# Negative shift of the silver deposition potential by complexation

## Statement

For $\mathrm{M}^{n+}+n\mathrm{e}^-\rightleftharpoons\mathrm{M}$, with $\mathrm{ML}_p$ dominant and ligand in excess, the reversible reduction potential is

$$E=E^0+\frac{RT}{nF}\ln m-\frac{RT}{nF}\ln(\beta_p l^p).$$

Here $m=C_M/c^\circ$ and $l=[\mathrm L]/c^\circ$ are total metal and free ligand, with $c^\circ=1$ mol/L, and $\beta_j$ are dimensionless cumulative stability constants. Premises: equilibrium, ideal activities, pure solid metal, mononuclear complexes, and a ligand that binds to M alone. The shift $\Delta E$ is taken against an uncomplexed bath of equal $m$.

For complexes ML and ML$_2$,

$$\Delta E=-\frac{RT}{nF}\ln\alpha,\qquad \alpha=1+\beta_1l+\beta_2l^2 .$$

## Dimensionless groups

The voltage scale is $RT/nF$, so $\Delta E\propto 1/n$ at fixed $\alpha$. Define

$$x=\sqrt{\beta_2}\,l,\quad \kappa=\frac{\beta_1}{\sqrt{\beta_2}},\quad K=\frac{\beta_1}{\beta_2},\quad \mu=\frac mK,\quad \rho=\frac{l_T}{m},$$

where $l_T$ is total ligand divided by $c^\circ$. At fixed free ligand, $\alpha=1+\kappa x+x^2$ and $m$ drops out of the shift. At fixed total ligand, $\alpha$ depends on $\kappa,\mu,\rho$.

## Regimes of free ligand and binding strength

| Regime | $\ln\alpha$ with leading correction |
|---|---|
| $x\to0$ | $\kappa x+(1-\kappa^2/2)x^2$ |
| $1/\kappa\ll x\ll\kappa$ | $\ln(\kappa x)+1/(\kappa x)+x/\kappa$ |
| $x\to\infty$ | $2\ln x+\kappa/x$ |
| $\kappa\to0$, fixed $x$ | $\ln(1+x^2)+\kappa x/(1+x^2)$ |

Crossovers are where the two largest terms of $\alpha$ are equal. For $\kappa>1$ they lie at $l=1/\beta_1$ and $l=K$; for $\kappa<1$ there is one, at $l=\beta_2^{-1/2}$.

## Regimes of total ligand and metal

For fixed $\rho$ and $\kappa^2\gg\mu\gg1$:

| Range | Leading $\ln\alpha$ | Correction |
|---|---|---|
| $0<\rho<1$ | $-\ln(1-\rho)$ | $-\rho^2/[\kappa^2(1-\rho)^2]$ |
| $1<\rho<2$ | $\ln[\kappa^2(\rho-1)/(2-\rho)^2]$ | $-\rho/[\mu(2-\rho)^2]$ |
| $\rho>2$ | $\ln[\kappa^2\mu^2(\rho-2)^2]$ | $+\rho/[\mu(\rho-2)^2]$ |

At the crossovers, $\alpha\to\kappa+2$ for $\rho=1$ and $\alpha\to\kappa^2\mu=\beta_1m$ for $\rho=2$. Their half-widths in $\rho$ scale as $1/\kappa$ and $\mu^{-1/2}$.

For $m\to0$ at fixed $l_T$, $\ln\alpha=\ln\alpha(l_T)-\bar n^2m/l_T$, where $\bar n=d\ln\alpha/d\ln l$ is taken at $l_T$. With $\bar n=2$ the potential rises by $4RT/(nF\rho)$.

## Temperature regimes

Take one complex, fixed $l$, and constant $\Delta H^\circ<0$ and $\Delta S^\circ$ of complex formation, with $\Delta S^\circ+pR\ln l<0$. Let $T^*=\Delta H^\circ/(\Delta S^\circ+pR\ln l)$, $q=|\Delta H^\circ|/RT$ and $q^*=|\Delta H^\circ|/RT^*$. As mathematical limits of this model:

- $T\to0$: $\Delta E=\dfrac{\Delta H^\circ}{nF}\left(1-\dfrac{T}{T^*}\right)-\dfrac{RT}{nF}e^{q^*-q}$.
- $T\to\infty$: $\Delta E=-\dfrac{RT}{nF}\ln(1+e^{-q^*})-\dfrac{|\Delta H^\circ|}{nF(1+e^{q^*})}$.

The crossover $T=T^*$ has equal amounts of M and ML$_p$.

## Numbers for a silver–thiosulfate model bath

Take $n=1$, $p=2$, L = S$_2$O$_3^{2-}$, $T=$ 298.15 K, $m=$ 0.05 and $l_T=$ 0.5. The assumed constants are $\beta_1=$ 10⁹ and $\beta_2=$ 10¹³; all results below are the model's.

Then $RT/F=$ 25.7 mV, $\kappa=$ 316, $\mu=$ 500 and $\rho=$ 10. The free-ligand crossovers lie at 1.00 × 10⁻⁹ and 1.00 × 10⁻⁴ mol/L. The ligand balance gives $l=$ 0.400 and $\Delta E=$ −722.0 mV. Putting $l_T$ for $l$ in the dominant-complex formula gives −733.5 mV; the correction $4RT/(F\rho)$ raises this to −723.2 mV.

$\rho$ is varied in the plot through the total ligand, with $m=$ 0.05, $T=$ 298.15 K, $\beta_1=$ 10⁹ and $\beta_2=$ 10¹³ held fixed. The shift from the full ligand balance drops steeply near $\rho=1$ and again near $\rho=2$. The dominant-complex formula with $l_T$ for $l$ gives far too negative a shift below $\rho=2$, and the full result approaches it only as the ligand excess grows.

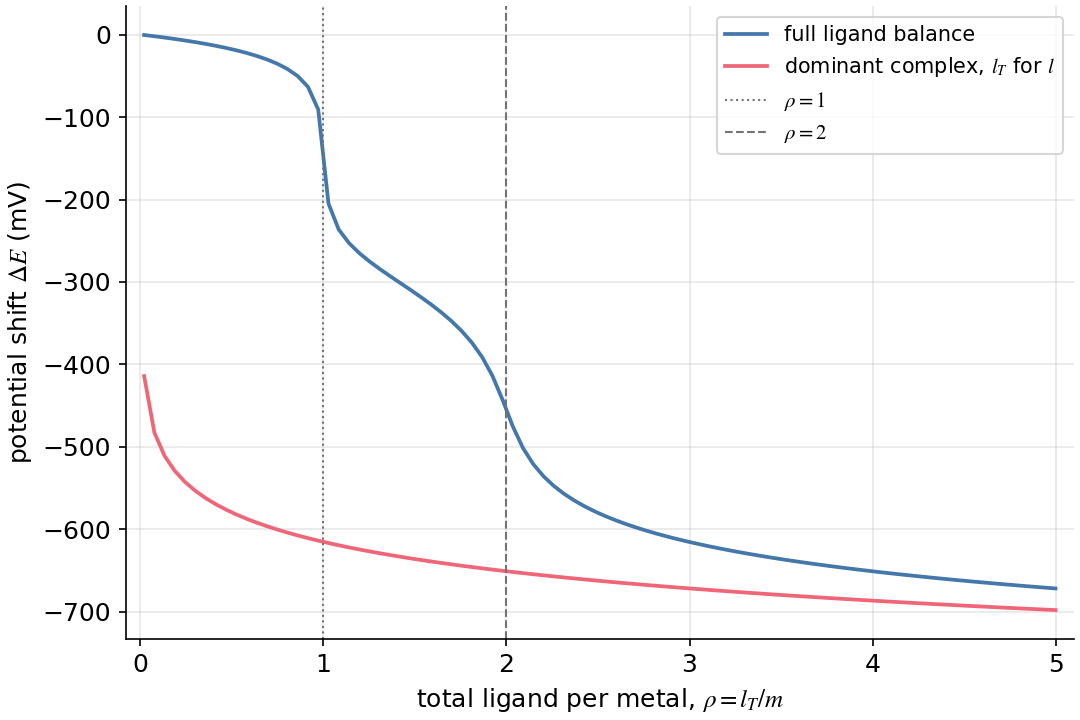

Varying total ligand at fixed $m$, the full balance gives:

| $\rho$ | $\Delta E$ (mV) |
|---|---|
| 1/2 | −17.8 |
| 1 | −148 |
| 3/2 | −313 |
| 2 | −455 |
| 10 | −722 |

With an assumed $\Delta H^\circ=$ −80 kJ/mol for ML$_2$, the value of $\beta_2$ fixes $\Delta S^\circ$. At the $l$ found above, $T/T^*=$ 0.129 and the linear term has slope 0.359 mV/K.

## Proofs

**Potential.** Mass action gives $[\mathrm{ML}_j]/c^\circ=\beta_j a_M l^j$. Summing over all metal species gives $a_M=m/\alpha$, and the Nernst equation gives $E=E^0+(RT/nF)\ln(m/\alpha)$. Dominance of $\mathrm{ML}_p$ means $\alpha\simeq\beta_pl^p$, which is the stated result.

**Free ligand.** Expand $\ln(1+\kappa x+x^2)$ in $x$, or in $\kappa$. For the other two rows, first factor out $\kappa x$ or $x^2$.

**Total ligand.** Bound ligand per metal is $\bar n=(\kappa x+2x^2)/\alpha$, so the balance is $\rho=\bar n+l/m$, with $l/m=x/(\kappa\mu)$.

- *$\rho<1$.* Put $t=\kappa x$. At leading order $t_0=\rho/(1-\rho)$. The next order is $t_1=-(2-\rho)t_0^2/[\kappa^2(1-\rho)]$, hence $\alpha=(1+t_0)(1-t_0^2/\kappa^2)$.
- *$\rho=1$.* The balance reads $(1-x^2)/\alpha=x/(\kappa\mu)$. For $\mu\to\infty$, $x\to1$.
- *$\rho>1$.* Put $y=l/K$ and drop free metal: $\alpha=\kappa^2y(1+y)$ and $\rho=2-1/(1+y)+y/\mu$. For $\rho<2$, $y_0=(\rho-1)/(2-\rho)$ and $\delta y=-y_0(1+y_0)^2/\mu$. For $\rho=2$, $y(1+y)=\mu$. For $\rho>2$, $y=\mu(\rho-2)+1/(\rho-2)$ to this order. Inserting each $y$ in $\ln\alpha$ gives the table.

Equating $\alpha$ on either side of each crossover to its value there gives the half-widths.

**Small $m$.** Here $l=l_T-\bar n m$, so $\delta\ln\alpha=\bar n\,\delta l/l_T=-\bar n^2m/l_T$.

**Temperature.** From $RT\ln\beta_p=-\Delta H^\circ+T\Delta S^\circ$ follows $\alpha=1+e^{q-q^*}$. Expanding $\ln\alpha$ for large and small $q$ gives the two limits.